Wegscheider constraints in a four-step model of silicon growth

General statement

Take M reversible, site-conserving mass-action steps at one temperature, with forward and reverse rate constants kⱼ and k₋ⱼ, and Kⱼ = kⱼ/k₋ⱼ. Each surface species, the free site included, occupies one site. Activities aᵢ are p/(1 bar) for ideal gases, site fractions for surface species and 1 for the solid. The stoichiometric matrix N, of rank r, has one column per step and one row per gas or surface species, products counting positive.

Detailed balance requires positive activities at which every step balances:

ln Kⱼ = Σᵢ Nᵢⱼ ln aᵢ.

With one site per surface species, site conservation makes the surface entries of each column of N sum to zero. A common factor in the site fractions therefore cancels, so they can be normalised afterwards. This linear system is solvable if and only if the vector ln K is orthogonal to every cycle, meaning every combination c of steps with Nc = 0:

∏ⱼ Kⱼ^cⱼ = 1.

By the rank–nullity theorem, M − r of these constraints are independent.

Model

A cycle needs at least three steps if none is a multiple of another. We assume three such steps and a fourth that deposits silicon, in a closed, well-mixed vessel. Let d, s, h and x be the activities of SiH₂Cl₂, SiCl₂, H₂ and HCl, θ the coverage of SiCl₂*, and v = 1 − θ the fraction of free sites *. All net rates Rⱼ, including the gas-phase one, are counted per surface site.

(1) SiH₂Cl₂ ⇌ SiCl₂ + H₂
R₁ = k₁d − k₋₁sh

(2) SiCl₂ + * ⇌ SiCl₂*
R₂ = k₂sv − k₋₂θ

(3) SiH₂Cl₂ + * ⇌ SiCl₂* + H₂
R₃ = k₃dv − k₋₃θh

(4) SiCl₂* + H₂ ⇌ Si(solid) + 2 HCl + *
R₄ = k₄θh − k₋₄x²v

In Nc = 0, the HCl row gives c₄ = 0, the SiCl₂ row c₂ = c₁, and the SiH₂Cl₂ row c₃ = −c₁. The other rows then hold. Thus c = (1, 1, −1, 0) spans the cycles, r = 3, and the general statement predicts one constraint:

W ≡ K₁K₂/K₃ = 1.

Closed-form solution

Now leave W free. A stationary state obeys NR = 0, so R₁ = R₂ = −R₃ = J and R₄ = 0, where J is the flux around the cycle. Label these states by h > 0 and 0 < θ < 1. The equations are then linear in d, s, J and x². With Δ = k₁k₂ + k₋₁k₃h + k₂k₃v,

d = θh[k₋₃(k₋₁h + k₂v) + k₋₁k₋₂]/(vΔ),
s = θ[k₁k₋₃h + k₋₂(k₁ + k₃v)]/(vΔ),
x² = k₄θh/(k₋₄v),
J = θh k₋₁k₋₂k₃(W − 1)/Δ.

All activities are positive, and every step balances if and only if W = 1, as predicted. Otherwise the stationary vessel circulates material without any drive.

Numbers

Assume the model constants, in s⁻¹, k₁ = 2, k₋₁ = 50, k₂ = 1000, k₋₂ = 10, k₃ = 100, k₄ = 5 and k₋₄ = 1000. The constraint fixes

k₋₃ = k₃k₋₁k₋₂/(k₁k₂) = 25 s⁻¹.

At h = 0.4 and θ = 0.2, x = 0.0224. Halving, keeping or doubling k₋₃ gives:

W = 1/2: d = 0.0128, s = 0.00247, J = −0.0238 s⁻¹
W = 1: d = 0.0250, s = 0.00250, J = 0
W = 2: d = 0.0494, s = 0.00256, J = 0.0476 s⁻¹

W is varied in the figure through k₋₃, with the other constants, h = 0.4 and θ = 0.2 held fixed, and each curve is the ratio of a step's forward rate to its reverse rate in the stationary state. Step 4 always balances, but the three steps of the cycle do so only at W = 1, where their curves cross. For W > 1, steps 1 and 2 run forward and step 3 backward, and for W < 1 the circulation reverses.

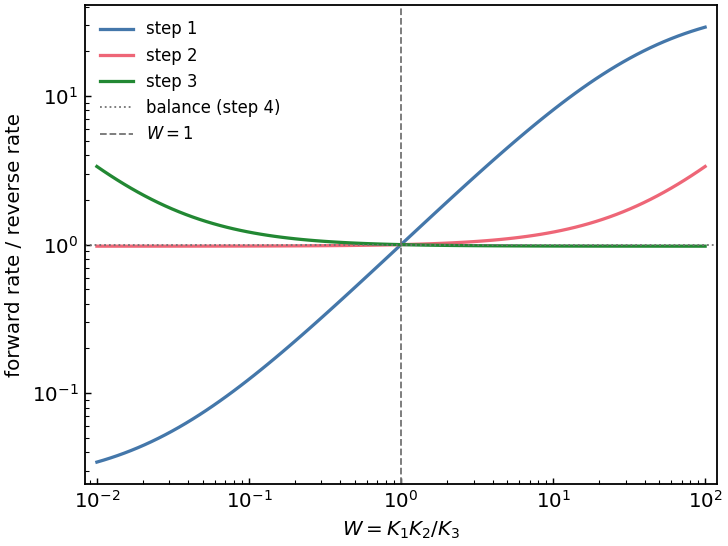

What cycles leave free

Given the forward constants, cycles fix M − r reverse constants, here one, and leave r free, here three. Step 4 lies on no cycle, so k₋₄ is among the free ones. It is set by the equilibrium constant of SiH₂Cl₂ ⇌ Si(solid) + 2 HCl, on which both deposition routes agree when W = 1:

x²/d = K₃K₄ = K₁K₂K₄,

which is 0.0200 in this model.